# Where does the extra heat come from?

A model conductor holds two groups of electrons, each with its own density, mobility and constant relaxation time. A long bar of it carries the same total current at every magnetic field $B$. Both groups feel the same electric field, but their currents need not be parallel. Only the sum must run along the bar.

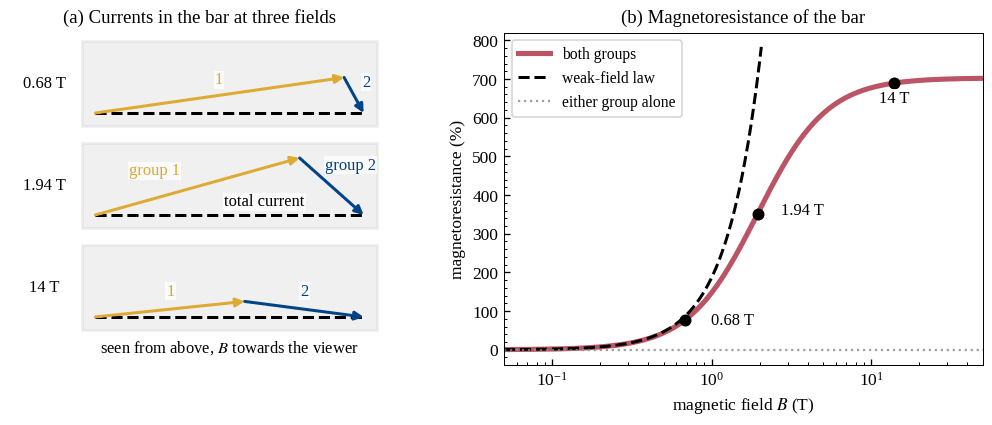

In (a), arrows 1 and 2 are the current densities of the groups, drawn to scale. In (b), magnetoresistance means $[\rho(B)-\rho(0)]/\rho(0)$, where $\rho$ is the resistivity along the bar.

## Exercise

A common explanation of magnetoresistance says that the field drives opposing sideways currents, which cost heat without adding to the total current. Test it with the arrows.

1. Let $j_1$ and $j_2$ be the arrow lengths divided by the length of the dashed line, and $s$ the fraction of the zero-field conductivity that belongs to group 2. Express $\rho(B)/\rho(0)$ by $j_1$, $j_2$ and $s$.
2. Find $s$ from the drawing and the marked point at 14 T. If more than one value fits, decide with another drawing. Check the result at 1.94 T.
3. At each of the three fields, how much of the rise in resistance is due to the sideways currents? What causes the rest?

## Solution

**1. Heat from arrow lengths.** The magnetic force is perpendicular to each group's current, so it does no work. Group $i$, with zero-field conductivity $\sigma_i$, therefore turns $J_i^2/\sigma_i$ into heat per volume, where $J_i$ is its current density. The sum must equal $\rho J^2$, with $J$ the total current density. Dividing by the zero-field heat gives

$$\frac{\rho(B)}{\rho(0)}=\frac{j_1^2}{1-s}+\frac{j_2^2}{s}.$$

**2. The fraction $s$.** At 14 T the arrows meet about 0.56 of the way along the dashed line and 0.06 above it, in units of its length. Hence

$$j_1^2\approx0.56^2+0.06^2=0.317,\qquad j_2^2\approx0.44^2+0.06^2=0.197.$$

The point in (b) lies near 690%, so $\rho(B)/\rho(0)\approx7.9$. The resulting quadratic equation has two roots, $s\approx0.026$ and $s\approx0.96$.

The top drawing decides. At 0.68 T, $j_1^2\approx0.88$. With $s=0.96$, group 1 alone would raise the resistivity to $0.88/0.04=22$ times its zero-field value, while the curve shows less than a doubling. So $s\approx0.026$: group 2 supplies under 3% of the zero-field conductivity.

Check at 1.94 T, where the arrows meet at about 0.76 along and 0.21 up:

$$\frac{0.622}{0.974}+\frac{0.102}{0.026}\approx4.6.$$

That is a magnetoresistance of about 360%, against about 350% on the curve, which is agreement within the reading error.

**3. Splitting the heat.** Squared lengths separate into parts along and across the bar. If the arrows meet at $x$ along and $h$ up,

$$\frac{\rho(B)}{\rho(0)}=\underbrace{\frac{x^2}{1-s}+\frac{(1-x)^2}{s}}_{\text{along}}+\underbrace{h^2\left(\frac1{1-s}+\frac1s\right)}_{\text{across}}.$$

| Field | Along | Across |
|---|---:|---:|
| 0.68 T | 1.08 | 0.67 |
| 1.94 T | 2.81 | 1.74 |
| 14 T | 7.77 | 0.14 |

Without a field, "along" is 1 and "across" is 0. The sideways currents thus cause about nine tenths of the rise at 0.68 T, about half at 1.94 T, and only about 2% at 14 T. The common explanation works at the lowest of these fields and fails at the highest, where the resistance is largest but the arrows lie almost flat.

The rest comes from a forced redistribution of current. At zero field the groups share the current in proportion to their conductivities, which is the split with the least heat. In a strong field, both groups drift at nearly the same velocity, set by the crossed electric and magnetic fields, so their shares approach those of their *densities*. Group 2 then has to carry about 44% of the current with under 3% of the zero-field conductivity. Once the shares stop changing, so does the heat, and the curve in (b) levels off.